# Coupling of pressure tilt to velocity non-uniformity

## Statement

A wafer of radius $R$ turns at $\omega_w$ about its own centre. The platen turns in the same sense at $\omega_p$, and the two fixed centres lie a distance $e$ apart. A wafer point has radius $r$ and angle $\theta$, measured in the laboratory frame from the outward line of centres (platen centre to wafer centre), positive in the sense of rotation. The pressure is fixed in the laboratory frame:

$$P(\theta)=P_0\left[1+g\,\frac{r}{R}\cos(\theta-\psi)\right],\qquad |g|<1 .$$

The local removal rate follows Preston's law, $kPV$, with constant $k$ and relative speed $V$. Define

$$x=\left(1-\frac{\omega_w}{\omega_p}\right)\frac{r}{e},\qquad |x|\ll 1 .$$

Removal averaged over whole wafer turns, divided by removal at the wafer centre, is

$$\boxed{\;M(r)=1+\frac{x^2}{4}+\frac{g\,r\,x\cos\psi}{2R}+O(x^3)\;}$$

A tilt along the sliding direction at the wafer centre, $\psi=\pm\pi/2$, has no effect on $M$.

## Wrong attempt

**This argument is wrong, and so is its answer.**

Over one turn the cosine in the pressure averages to zero, so $\langle P\rangle=P_0$. The speed averages to $\langle V\rangle=\omega_p e\,(1+x^2/4)$ through second order. Therefore

$$\langle PV\rangle=\langle P\rangle\langle V\rangle=P_0\,\omega_p e\left(1+\frac{x^2}{4}\right),$$

and dividing by the centre value $P_0\omega_p e$ gives

$$M_{\text{wrong}}=1+\frac{x^2}{4}.$$

## Symptom

The answer contains neither $g$ nor $\psi$. Test this with an outward tilt, $\psi=0$. Write $V=\omega_p e\,s(\theta)$ with $s=\sqrt{1+2x\cos\theta+x^2}$, as derived below. Then

$$\frac{\partial M}{\partial g}=\frac{r}{R}\langle s\cos\theta\rangle .$$

Pairing opposite angles and using $s(\theta)^2-s(\theta+\pi)^2=4x\cos\theta$ gives

$$\langle s\cos\theta\rangle=\left\langle\frac{2x\cos^2\theta}{s(\theta)+s(\theta+\pi)}\right\rangle .$$

This has the sign of $x$ and is nonzero whenever $x\neq0$. Removal must therefore depend on $g$.

## Faulty line

The fault is $\langle PV\rangle=\langle P\rangle\langle V\rangle$. The correct identity is

$$\langle PV\rangle=\langle P\rangle\langle V\rangle+\big\langle(P-\langle P\rangle)(V-\langle V\rangle)\big\rangle .$$

The last term, the covariance, was lost. Pressure and speed both vary with $\theta$ during the same turn.

## Mended derivation

**Speed.** Let $\hat{\mathbf x}$ point along the outward line of centres, $\hat{\mathbf r}$ from the wafer centre to the point, and $\hat{\mathbf z}$ along the rotation axes. The wafer's velocity relative to the pad is

$$\mathbf V=\hat{\mathbf z}\times\left[(\omega_w-\omega_p)\,r\,\hat{\mathbf r}-\omega_p e\,\hat{\mathbf x}\right].$$

Since $\hat{\mathbf r}\cdot\hat{\mathbf x}=\cos\theta$, its magnitude is

$$V=\omega_p e\sqrt{1+2x\cos\theta+x^2}
=\omega_p e\left[1+x\cos\theta+\frac{x^2}{2}\sin^2\theta+O(x^3)\right].$$

**Average of the product.** A wafer point sweeps $\theta$ uniformly in time, so the turn average is the average over $\theta$. Multiply before averaging:

$$M=\left\langle\left[1+g\frac rR\cos(\theta-\psi)\right]\left[1+x\cos\theta+\frac{x^2}{2}\sin^2\theta\right]\right\rangle+O(x^3).$$

The required averages are

$$\langle\sin^2\theta\rangle=\tfrac12,\qquad
\langle\cos(\theta-\psi)\cos\theta\rangle=\tfrac12\cos\psi,\qquad
\langle\cos(\theta-\psi)\sin^2\theta\rangle=0 .$$

The first gives $x^2/4$, the second gives $g r x\cos\psi/(2R)$, and the third removes the term in $gx^2$. This proves the boxed result.

**Tilt along sliding.** At the wafer centre $\mathbf V$ is perpendicular to $\hat{\mathbf x}$, so a tilt along sliding has $\psi=\pm\pi/2$ and varies as $\pm\sin\theta$. The speed is even in $\theta$ and the sine is odd, so their product averages to zero at every order in $x$.

## Size of the error

The carrier runs 20 percent faster than the platen, so $x$ is negative. Take a model polisher with assumed values $R=$ 150 mm, $e=$ 200 mm and $g=$ 0.1, with the tilt assumed outward ($\psi=0$). At the wafer edge $x=$ −0.150.

| Edge removal | Departure from centre, percent |
|---|---|
| Wrong product of averages | 0.5625 |
| Boxed result | −0.1875 |
| Numerical average of the unexpanded product | −0.1846 |

The slip overstates edge removal by 0.750 percent of centre removal. It also reverses the verdict: it predicts a fast edge, whereas the model's edge is slow. The higher pressure falls on the outward side, where the relative speed is lower.

Both corrections in the boxed result scale as $r^2$. For $\psi=0$ they cancel at every radius, through second order, when

$$g=\frac{R}{2e}\left(\frac{\omega_w}{\omega_p}-1\right),$$

which is 0.0750 here. The assumed tilt exceeds this value, which is why the edge polishes more slowly than the centre.

At which speed ratios does the slip reverse the verdict on the edge? The plot shows the departure of edge removal from centre removal against $\omega_w/\omega_p$, with $R=$ 150 mm, $e=$ 200 mm, $g=$ 0.1 and $\psi=0$ held fixed. Between equal speeds and a ratio of about 1.27, the boxed result lies below zero, a slow edge, while the wrong product of averages lies above it.

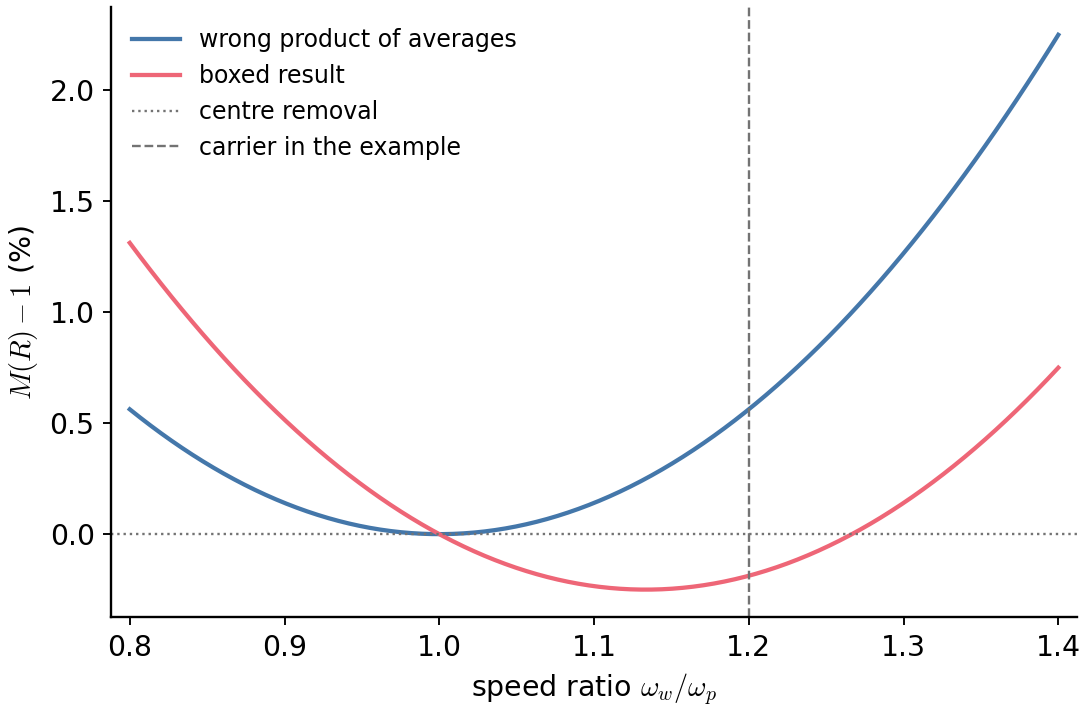

